\section*{How a surface splits the rotational levels of ortho-H$_2$}

A homonuclear diatomic molecule rests above a flat surface. Its axis makes an angle $\theta$ with the surface normal, and its centre of mass sits at height $Z$ above a reference plane. The aim is to find how the surface splits the rotational levels, first for a weak and then for a strong orientational potential. At each stop marked \textbf{Predict}, cover the text below and commit to an answer.

\subsection*{1. Premises}

\begin{itemize}
\item The molecule is a rigid rotor with energies $BJ(J+1)$, where $B=\hbar^2/(2I)$ is an energy and $I$ is the moment of inertia.
\item The potential is averaged over lateral positions and over the azimuth of the molecular axis about the surface normal, so it depends on $Z$ and $\theta$ alone.
\item Its expansion in Legendre polynomials is cut after the second term.
\item H$_2$ is in its electronic and vibrational ground state, and its total nuclear spin is 1 (ortho). Exchange antisymmetry of the two protons then requires odd $J$. Conversion to para-H$_2$ is excluded.
\end{itemize}

The two ends of the molecule are alike, so the potential is unchanged under $\cos\theta\to-\cos\theta$ and contains no odd polynomials:
\begin{equation}
V(Z,\theta)=V_0(Z)+V_2(Z)\,P_2(\cos\theta),\qquad P_2(x)=\tfrac12(3x^2-1).
\label{eq:V}
\end{equation}
Positive $V_2$ puts the minimum at $\theta=\pi/2$ (molecule flat), and negative $V_2$ puts it at $\theta=0$ and $\pi$ (molecule upright).

Let the motion along $Z$ be in a bound state $\psi(Z)$ of $V_0$, and write $\langle V_2\rangle=\int|\psi|^2V_2\,dZ$. If the matrix elements of $V_2P_2$ to other levels are small compared with the energy gaps to them, first-order perturbation theory applies within one $J$ manifold.

\textbf{Predict.} The manifold has $2J+1$ degenerate states. Must a matrix be diagonalised?

No. $P_2(\cos\theta)$ does not depend on the azimuth $\varphi$, so it commutes with the angular momentum about the normal. The states $|JM\rangle$, quantised along the normal, already make the perturbation diagonal. The shift is $\langle V_2\rangle\langle JM|P_2|JM\rangle$.

\subsection*{2. The angular matrix element}

The recurrence for associated Legendre functions,
\begin{equation}
(2J+1)\,x\,P_J^M=(J-M+1)P_{J+1}^M+(J+M)P_{J-1}^M ,
\end{equation}
combined with the normalisation of the spherical harmonics, gives
\begin{equation}
\cos\theta\,|J M\rangle=c_{J+1}|J{+}1,M\rangle+c_J|J{-}1,M\rangle,\qquad
c_J^2=\frac{J^2-M^2}{4J^2-1}.
\label{eq:cos}
\end{equation}

\textbf{Predict.} How does $\langle\cos^2\theta\rangle$ follow from \eqref{eq:cos} without an integral?

It is the squared norm of the vector $\cos\theta\,|JM\rangle$:
\begin{equation}
\langle\cos^2\theta\rangle=c_{J+1}^2+c_J^2
=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}+\frac{J^2-M^2}{(2J-1)(2J+1)}
=\frac{2J(J+1)-2M^2-1}{(2J-1)(2J+3)} .
\end{equation}
Inserting this in $P_2=(3\cos^2\theta-1)/2$ and using $(2J-1)(2J+3)=4J(J+1)-3$ gives the first-order shift
\begin{equation}
\boxed{\;\Delta E_{JM}=\langle V_2\rangle\,\frac{J(J+1)-3M^2}{(2J-1)(2J+3)}\;}
\label{eq:shift}
\end{equation}
The sum of \eqref{eq:shift} over $M$ is zero, because $\sum_M M^2=J(J+1)(2J+1)/3$. To first order the surface splits the manifold about its centre of gravity, apart from the common shift due to $V_0$.

\textbf{Predict.} For $J=1$ and $\langle V_2\rangle>0$, which state lies lower?

Equation \eqref{eq:shift} gives $+\tfrac25\langle V_2\rangle$ for $M=0$ and $-\tfrac15\langle V_2\rangle$ for $M=\pm1$, so
\begin{equation}
\boxed{\;E_{M=0}-E_{M=\pm1}=\tfrac35\langle V_2\rangle\;}
\label{eq:split}
\end{equation}
The doublet is lower. Its density varies as $\sin^2\theta$ and favours flat orientations, while the density of $M=0$ varies as $\cos^2\theta$.

\subsection*{3. The dispersion part of $V_2$}

Treat the substrate as a half-space with a local dielectric response that is isotropic within the surface plane. A charge $q$ outside has an image $-gq$ at the mirror position. A dipole $(p_x,p_y,p_z)$ at height $Z$ therefore has the image $g(-p_x,-p_y,p_z)$ at distance $2Z$, whose field back at the dipole is
\begin{equation}
\mathbf E=\frac{g}{4\pi\varepsilon_0(2Z)^3}\,(p_x,\;p_y,\;2p_z).
\label{eq:field}
\end{equation}
The normal component carries twice the weight of a parallel one.

For non-overlapping charge clouds, without retardation and with linear response, McLachlan's formula gives the zero-temperature dispersion energy as $-(\hbar/2\pi)$ times the integral over imaginary frequency of the polarisability contracted with this field response:
\begin{equation}
U=-\frac{\hbar}{2\pi}\,\frac{1}{4\pi\varepsilon_0(2Z)^3}\int_0^\infty g(i\xi)\,
\bigl[\alpha_{xx}+\alpha_{yy}+2\alpha_{zz}\bigr](i\xi)\,d\xi .
\label{eq:disp}
\end{equation}
Here $\alpha$ is the electronic polarisability at fixed orientation.

\textbf{Predict.} The bracket is the trace of $\alpha$ plus $\alpha_{zz}$. Which of the two depends on $\theta$?

The trace is invariant under rotation, so the angular dependence comes from $\alpha_{zz}$. Let $\alpha_\parallel$ and $\alpha_\perp$ refer to the molecular axis, with $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$. Then
\begin{equation}
\alpha_{zz}=\alpha_\perp+(\alpha_\parallel-\alpha_\perp)\cos^2\theta
=\bar\alpha+\tfrac23(\alpha_\parallel-\alpha_\perp)P_2(\cos\theta),
\end{equation}
and the bracket becomes
\begin{equation}
3\bar\alpha+\alpha_{zz}=4\bar\alpha\left[1+\frac{\alpha_\parallel-\alpha_\perp}{6\bar\alpha}\,P_2(\cos\theta)\right].
\label{eq:bracket}
\end{equation}
Write $U=-[C_3^{(0)}+C_3^{(2)}P_2(\cos\theta)]/Z^3$. If $\alpha_\parallel/\alpha_\perp$ does not depend on frequency, the second term in the bracket leaves the integral as a constant factor:
\begin{equation}
C_3^{(0)}=\frac{\hbar}{4\pi(4\pi\varepsilon_0)}\int_0^\infty g\,\bar\alpha\,d\xi,\qquad
\boxed{\;r\equiv\frac{C_3^{(2)}}{C_3^{(0)}}=\frac{\alpha_\parallel-\alpha_\perp}{6\bar\alpha}\;}
\label{eq:ratio}
\end{equation}
For $\alpha_\parallel>\alpha_\perp$ and $C_3^{(0)}>0$, dispersion contributes $-rC_3^{(0)}/Z^3<0$ to $V_2$ and favours the upright molecule. A positive total $V_2$ then needs a larger positive contribution from elsewhere, which the model in Section 5 takes from short-range repulsion.

\subsection*{4. Strong hindering: $V_2\gg B$}

Now hold $Z$ fixed and take $V_2$ positive and much larger than $B$. The axis stays near the surface plane, so set $\theta=\pi/2+\chi$ with small $\chi$. Writing the wavefunction as $e^{iM\varphi}f(\chi)/\sqrt{\cos\chi}$ removes the first derivative from the kinetic energy:
\begin{equation}
-B f''+B\left[\frac{M^2-\frac14}{\cos^2\chi}-\frac14\right]f+V_2\,\frac{3\sin^2\chi-1}{2}\,f=(E-V_0)f .
\label{eq:radial}
\end{equation}

\textbf{Predict.} Expand for small $\chi$. Which familiar problem appears?

The expansion is
\begin{equation}
-B f''+\Bigl[\tfrac32V_2\chi^2-\tfrac12V_2\chi^4+B\bigl(M^2-\tfrac12\bigr)-\tfrac12V_2+\dots\Bigr]f=(E-V_0)f .
\end{equation}
The first two terms form a harmonic oscillator. An operator $-B\,d^2/d\chi^2+K\chi^2$ has level spacing $2\sqrt{BK}$, and $K=\tfrac32V_2$ gives the libration quantum
\begin{equation}
\boxed{\;\hbar\omega=\sqrt{6BV_2}\;}
\label{eq:lib}
\end{equation}
The quartic term must be kept, because it contributes at the same order as $BM^2$. In oscillator state $n$ it has $\langle\chi^4\rangle=B(2n^2+2n+1)/(2V_2)$, hence a first-order shift $-\tfrac14B(2n^2+2n+1)$. Collecting terms,
\begin{equation}
E_{nM}=V_0-\tfrac12V_2+\sqrt{6BV_2}\,\bigl(n+\tfrac12\bigr)+BM^2-\tfrac14B(2n^2+2n+3).
\label{eq:strong}
\end{equation}
Since $\chi^2$ scales as $\sqrt{B/V_2}$, the omitted terms are of order $B\sqrt{B/V_2}$ at fixed $n$ and $M$. Each libration level carries a ladder $BM^2$, the spectrum of a planar rotor.

\textbf{Predict.} Does ortho-H$_2$ show every pair $(n,M)$?

No. Under $\chi\to-\chi$ the state $|JM\rangle$ acquires the factor $(-1)^{J+M}$, and the oscillator state acquires $(-1)^n$. For odd $J$, $n+M$ must therefore be odd. The lowest $M=\pm1$ states go over to $n=0$, and the lowest $M=0$ state goes over to $n=1$. Their separation, which is $\tfrac35V_2$ for weak hindering, becomes
\begin{equation}
E_{1,0}-E_{0,\pm1}=\sqrt{6BV_2}-2B .
\end{equation}

The separation between the lowest $M=0$ and $M=\pm1$ levels of ortho-H$_2$, in units of $B$, is plotted against $V_2/B$ at fixed $Z$, together with its weak- and strong-hindering forms. The full curve comes from diagonalising the rotor Hamiltonian in the ten lowest odd-$J$ states of each $M$. It leaves the origin along the weak-hindering line, then bends below it and approaches the strong-hindering curve.

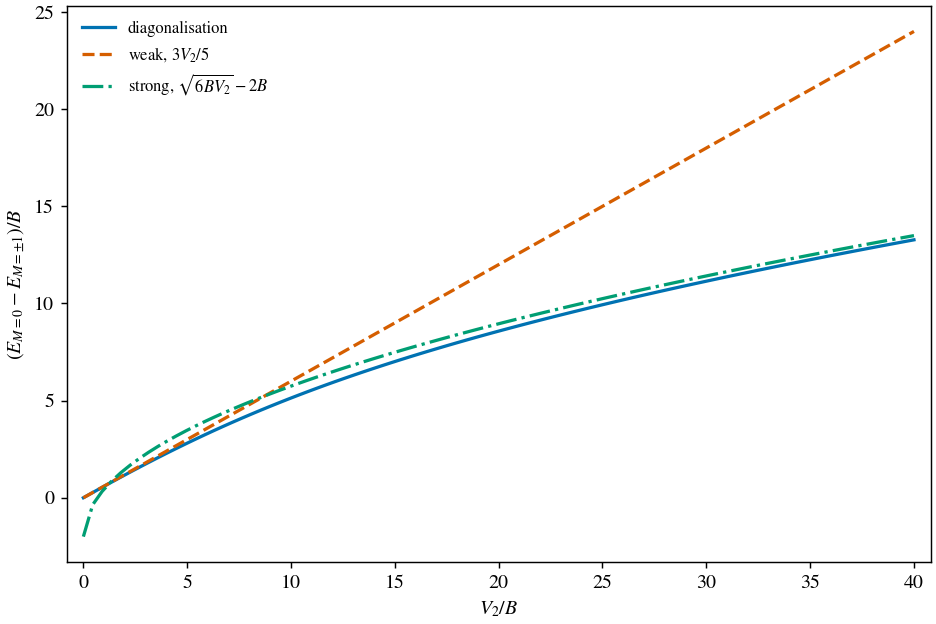

\subsection*{5. Numerical illustration: a model of ortho-H$_2$ on graphite}

\textbf{Rotor.} With hydrogen mass $m=1.008$~amu and an assumed bond length $d=0.75$~\AA, $I=md^2/2$ and
\begin{equation}
B=\frac{\hbar^2}{md^2}=7.37\ \text{meV}.
\end{equation}

\textbf{Height.} The compiled lattice constant of AB graphite is $c=6.7076$~\AA\ (Lebedeva 2016, 297~K). One cell contains two layers, so the interlayer spacing is $c/2$. The model places the reference plane half a spacing, $c/4$, above the top carbon layer. The molecule is clamped at an assumed height $h=3.2$~\AA\ above that layer, which gives $Z_0=h-c/4=1.52$~\AA\ and $\langle V_2\rangle=V_2(Z_0)$.

\textbf{Potential.} Add to the dispersion energy an assumed repulsion $Ae^{-\kappa Z}[1+\rho P_2(\cos\theta)]$, with $\kappa=4.0$~\AA$^{-1}$ and $\rho=0.15$. The assumed dispersion coefficient is $C_3^{(0)}=0.5$~eV\,\AA$^3$. The assumed polarisability volumes are $\alpha_\parallel=1.0$~\AA$^3$ and $\alpha_\perp=0.7$~\AA$^3$, so \eqref{eq:ratio} gives $r=0.0625$.

\textbf{Predict.} How can $A$ be eliminated?

Let $Z_0$ be the minimum of $V_0(Z)=Ae^{-\kappa Z}-C_3^{(0)}/Z^3$. Zero force requires $Ae^{-\kappa Z_0}=3C_3^{(0)}/(\kappa Z_0^4)$. The curvature there is positive if $\kappa Z_0>4$, and here $\kappa Z_0=6.09$. Therefore
\begin{equation}
V_2(Z_0)=\frac{C_3^{(0)}}{Z_0^3}\left(\frac{3\rho}{\kappa Z_0}-r\right).
\label{eq:model}
\end{equation}
Repulsion contributes $10.5$~meV and dispersion $-8.84$~meV. The sum is $V_2=1.61$~meV, so the flat orientation is favoured.

\textbf{Splitting.} The ratio $V_2/B=0.218$ is below 1, so use the weak-hindering result. The $M=0$ level moves by $0.643$~meV and the $M=\pm1$ levels by $-0.322$~meV, measured from $V_0(Z_0)+2B$. Their separation is
\begin{equation}
E_{M=0}-E_{M=\pm1}=\tfrac35V_2=0.965\ \text{meV}.
\end{equation}
Diagonalising the rotor Hamiltonian at fixed $Z_0$ in the ten lowest odd-$J$ states of each $M$ gives $0.963$~meV, which agrees with the first-order value within one percent. These energies belong to the model with its assumed parameters.